## Did my new additive package remove nuclei or slow the growth in a self-annealing Cu film?

I changed the additive package of a copper bath, and a plated film of thickness $h=1$ µm now takes longer to self-anneal. I want to know whether the film holds fewer nuclei or whether the new grains grow more slowly. Could I also recover the old half-time by plating a thicker film?

My readings, made for this exercise and rounded as data are:

| Package | $h$ (µm) | Half-time $t_{1/2}$ (s) | Grains $M$ in the field |
|---|---|---|---|
| old | 1 | 23800 | 2010 |
| new | 0.5 | 108000 | not counted |
| new | 1 | 74200 | 197 |
| new | 2 | 53300 | not counted |

- The half-time is when the transformed volume fraction $X$ reaches one half.
- The field has area $A=$ 100000 µm². I counted grains through the full thickness after complete transformation. Twins count with their parent, and each grain is assigned to the site where it first appeared.
- The relative standard errors are $s_t=$ 3 % for each half-time and $s_h=$ 2 % for each thickness. All errors are independent, including those of the counts.

My model has $n$ nuclei per volume, all present at $t=0$, placed at random with uniform density and of negligible initial size. They grow at one constant speed $v$ in all directions until they meet. How do I get $n$ and $v$ for each package?

---

## Answer

The half-time fixes a combination of $n$ and $v$, and the grain count separates them. The thickness series tests whether the nuclei really scale with volume.

### From nuclei to half-time

A point has transformed by time $t$ if at least one nucleus lies within $r=vt$ of it. For randomly placed nuclei, the probability that there is none is $e^{-nV}$, where $V$ is the part of a ball of radius $r$ that lies inside the film. For a point at depth $z$ and $r\ge h$,

$$V(z)=\int_0^h \pi\left[r^2-(z'-z)^2\right]dz'=\pi h r^2-\frac{\pi}{3}\left[z^3+(h-z)^3\right].$$

When $r\gg h$, the first term dominates, so

$$X=1-e^{-\pi n h v^2t^2},\qquad t_{1/2}=\frac1v\sqrt{\frac{\ln 2}{\pi n h}}.$$

At fixed $n$ and $v$, the half-time therefore falls as $h^{-1/2}$.

How much does the dropped term matter? The bracket equals $h^3/4+3h(z-h/2)^2$, so it lies between $h^3/4$ and $h^3$. Setting the depth average of $e^{-nV}$ to one half then gives

$$\frac{\ln2}{\pi nh}+\frac{h^2}{12}\;\le\; r_{1/2}^2\;\le\;\frac{\ln2}{\pi nh}+\frac{h^2}{3}.$$

This needs $r_{1/2}\ge h$, which is guaranteed if $nh^3<\ln2/\pi$. The thin-film formula thus underestimates $r_{1/2}$, and with it the speed inferred from a known $n$, by a relative amount of at most

$$b=\frac{\pi n h^3}{6\ln 2}.$$

### Separating $n$ from $v$

In the thin-film limit, the half-time at a given thickness contains $n$ and $v$ only as $nv^2$. Fewer nuclei and slower growth can therefore produce the same half-time.

The count breaks this tie. Since all nuclei start together and grow equally fast, each one keeps the region nearest to it. Every nucleus ends as one grain, and

$$n=\frac{M}{Ah},\qquad v=\frac{1}{t_{1/2}}\sqrt{\frac{A\ln2}{\pi M}}.$$

The thickness has cancelled from $v$, so an error in $h$ affects $n$ but not $v$ in this limit.

### Carrying the errors through

The count is Poisson distributed, so its relative variance is estimated by $1/M$. Taking logarithms and keeping first order in the errors,

$$\left(\frac{\sigma_n}{n}\right)^2=\frac1M+s_h^2,\qquad
\left(\frac{\sigma_v}{v}\right)^2=s_t^2+\frac1{4M}.$$

The 1 µm films give:

| Package | $n$ (µm⁻³) | Error of $n$ (%) | $v$ (nm/s) | Error of $v$ (%) |
|---|---|---|---|---|
| old | 0.0201 | 3.0 | 0.139 | 3.2 |
| new | 0.00197 | 7.4 | 0.143 | 4.7 |

Both films satisfy $nh^3<\ln2/\pi$. The bound $b$ is 1.5 % for the old package and 0.15 % for the new one, in each case below the standard error of $v$.

For the comparison, the relative variances of the two packages add:

- **Density:** $n_\text{old}/n_\text{new}=$ 10.2 ± 0.81.
- **Speed:** $v_\text{new}/v_\text{old}=$ 1.02 ± 0.058.

The speed ratio agrees with 1 within its standard error. Within the model, the data attribute the delay to a lower nucleus density and show no resolved change in speed. At equal speed, the half-time grows as the square root of the density ratio, which here is 3.19. The measured half-time ratio is 3.12.

The errors of $n$ and $v$ are not independent, because both use $M$. Their logarithms have covariance $-1/(2M)$. In $nv^2$ the counting error cancels:

$$\left(\frac{\sigma_{nv^2}}{nv^2}\right)^2=4s_t^2+s_h^2.$$

For the new package this gives 6.3 %. Treating the table's errors as independent would give 12 %.

### Do the nuclei scale with volume?

Fit $t_{1/2}\propto h^{-p}$ to the three new-package films. Their thicknesses are equally spaced in $\ln h$, so the middle point drops out of the least-squares slope:

$$p=\frac{\ln(t_a/t_c)}{\ln(h_c/h_a)},\qquad
\sigma_p=\frac{\sqrt{2\,(s_t^2+s_h^2/4)}}{\ln(h_c/h_a)}.$$

Here $a$ and $c$ label the thinnest and thickest films. The $s_h^2/4$ term is the thickness error carried through $h^{-1/2}$.

The result is $p=$ 0.509 ± 0.032, in agreement with $1/2$. The finite-thickness term can shift $p$ by at most 0.0086, which is less than $\sigma_p$.

If the number of nuclei per area were fixed instead, $nh$ would be constant and the same limit would give $p=0$. That value lies more than ten standard errors away.

### Can a thicker film restore the old half-time?

Extrapolating $h^{-1/2}$ suggests a thickness of 9.72 µm. But there $nh^3=$ 1.81, which violates $nh^3<\ln2/\pi$, so the extrapolation is not justified.

A bound settles the question. The part of a ball inside a film cannot exceed the whole ball, so $V\le 4\pi r^3/3$ at every thickness. Hence

$$t_{1/2}\ge t_\text{min}=\frac1v\left(\frac{3\ln2}{4\pi n}\right)^{1/3}.$$

Inserting the expressions for $n$ and $v$ shows that $t_\text{min}\propto t_{1/2}\,M^{1/6}h^{1/3}$, where the quantities on the right are the 1 µm readings. Therefore

$$\left(\frac{\sigma_{t_\text{min}}}{t_\text{min}}\right)^2=s_t^2+\frac{s_h^2}{9}+\frac1{36M}.$$

For the new package, $t_\text{min}=$ 3.07 × 10⁴ s with a relative error of 3.3 %. The old half-time was 23800 s, shorter by 5.6 standard errors of the difference. The finite-thickness correction to $v$ lowers $t_\text{min}$ by at most 0.15 %.

The thin-film curve crosses the lower bound $t_\text{min}$ at 5.84 µm, before it comes down to the old half-time. It is drawn against thickness for the new package, with $n=$ 0.00197 µm⁻³ and $v=$ 0.143 nm/s held fixed, and the points are the three measured half-times. Beyond the crossing the formula gives half-times that the model forbids, so its later meeting with the old half-time cannot be realized.

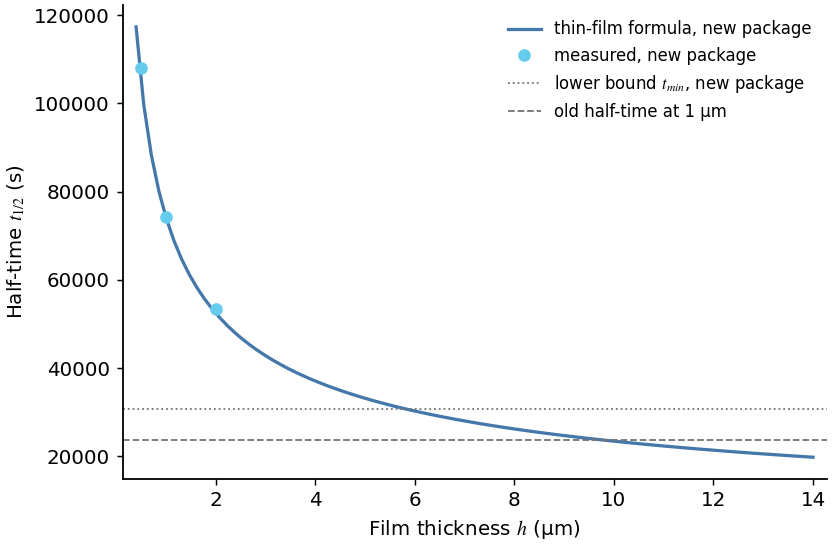

**So a thicker film will not restore the old half-time if $n$ and $v$ keep their new values.** Within this model, you must raise the nucleus density or the growth speed.